# Oral examination: how far does a one-term correction reach?

Two particles of equal mass $m$ and opposite charge circle each other at a fixed angular frequency $\omega$, a distance $r$ apart. With the Coulomb attraction $k/r^2$ alone, the distance would be $r_0=(2k/m\omega^2)^{1/3}$. Because light takes time to cross the orbit and the particles move relativistically, the true distance is different. The size of the effect is set by $\varepsilon=k/(mr_0c^2)$.

The "all orders" solution uses half retarded and half advanced fields, which keep the circle steady. With retarded fields alone, the pair would radiate and the orbit would not last.

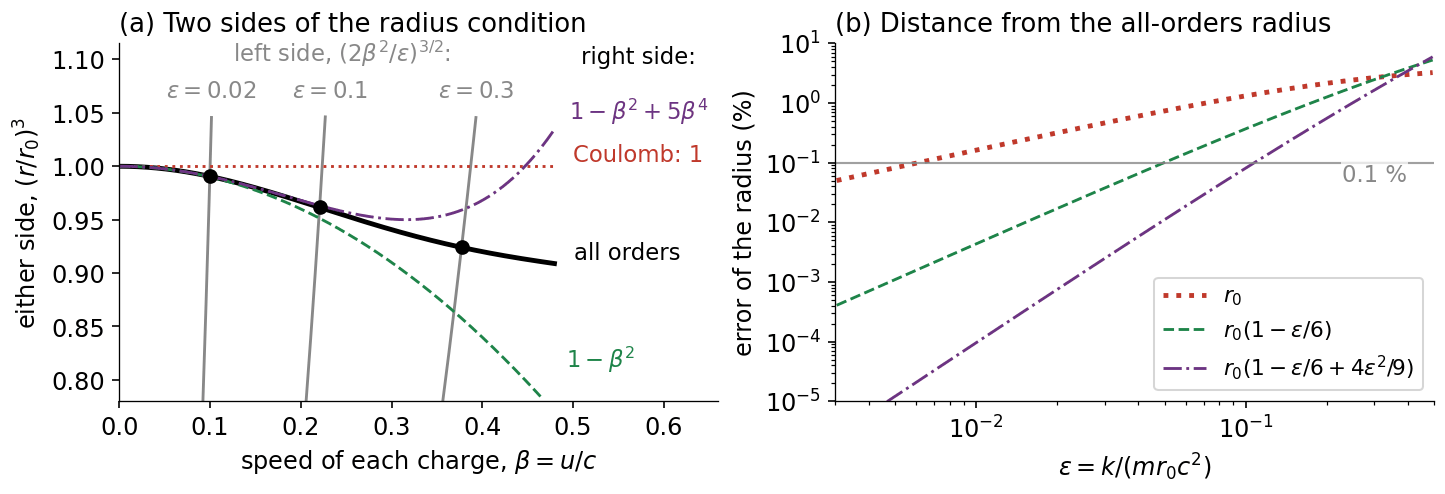

**Examiner:** Take $\varepsilon=0.1$. By how much does the Coulomb formula miss the radius?

**Student:** In panel (a), I follow the middle grey line to its black dot. The dot lies about 4 % below the dotted Coulomb line, so $r_0$ is about 4 % too large.

**Examiner:** Check that against the dotted curve in panel (b), above $10^{-1}$.

**Student:** It is far lower there, at roughly a third of my value. A third… the vertical axis of (a) carries $(r/r_0)^3$. A small change in the cube is three times the change in the radius, so I should have divided by three.

**Examiner:** Good. Now suppose you need the radius to 0.1 %. When is $r_0$ enough?

**Student:** The first correction is $-\varepsilon/6$. It reaches $0.001$ at $\varepsilon=0.006$, and that is where the dotted curve meets the horizontal grey line.

**Examiner:** And if you keep that correction?

**Student:** Then I use $r_0(1-\varepsilon/6)$, and the first thing I neglect is $4\varepsilon^2/9$. Setting this equal to a tolerated relative error $\delta$ gives

$$\varepsilon_{\max}\approx\tfrac32\sqrt{\delta}.$$

For $\delta=0.001$, that is $0.047$. The dashed green curve crosses the grey line at about $0.05$, so the estimate holds. One short term has stretched the range about eightfold.

**Examiner:** How fast are the particles at that limit?

**Student:** Each has speed $u=\omega r/2$, which gives $(r/r_0)^2=2\beta^2/\varepsilon$ with $\beta=u/c$. That relation is what the steep grey lines in (a) show. With $r$ close to $r_0$, $\beta\approx\sqrt{\varepsilon/2}=\sqrt{0.025}\approx0.16$. So the formula serves up to about 16 % of the speed of light.

**Examiner:** Does your rule for $\varepsilon_{\max}$ survive a looser demand, say 1 %?

**Student:** It gives $0.15$. The green curve reaches $10^0$ somewhat further right, so the rule errs on the safe side there. The higher terms are no longer negligible, but here they partly cancel the one I used.

**Examiner:** Then why not always add the next term, and use $r_0(1-\varepsilon/6+4\varepsilon^2/9)$?

**Student:** For 0.1 % it does help: follow the purple curve to the grey line and the range roughly doubles again. But the two corrections have opposite signs. They cancel when

$$\frac{\varepsilon}{6}=\frac{4\varepsilon^2}{9},\qquad \varepsilon=\frac38 .$$

At that point the longer formula returns exactly $r_0$.

**Examiner:** Where do I see this?

**Student:** Near the right edge of (b), where the purple curve runs into the dotted red one. They have to meet there, because the two formulas give the same number. Further right, the purple error is the larger of the two, so the extra work makes the answer worse.

**Examiner:** Does panel (a) show what goes wrong?

**Student:** Yes. The purple polynomial reaches a minimum and turns upward, while the black curve keeps falling over the range drawn. The term $5\beta^4$ has taken over, and nothing in the truncated formula holds it back.

**Examiner:** So which formula do you take, and when?

**Student:** For 0.1 % accuracy, $r_0$ alone up to $\varepsilon\approx0.006$, and $r_0(1-\varepsilon/6)$ from there to about $0.05$. Beyond that I add the quadratic term, but only as far as the purple curve stays below the grey line. After that I solve the full condition.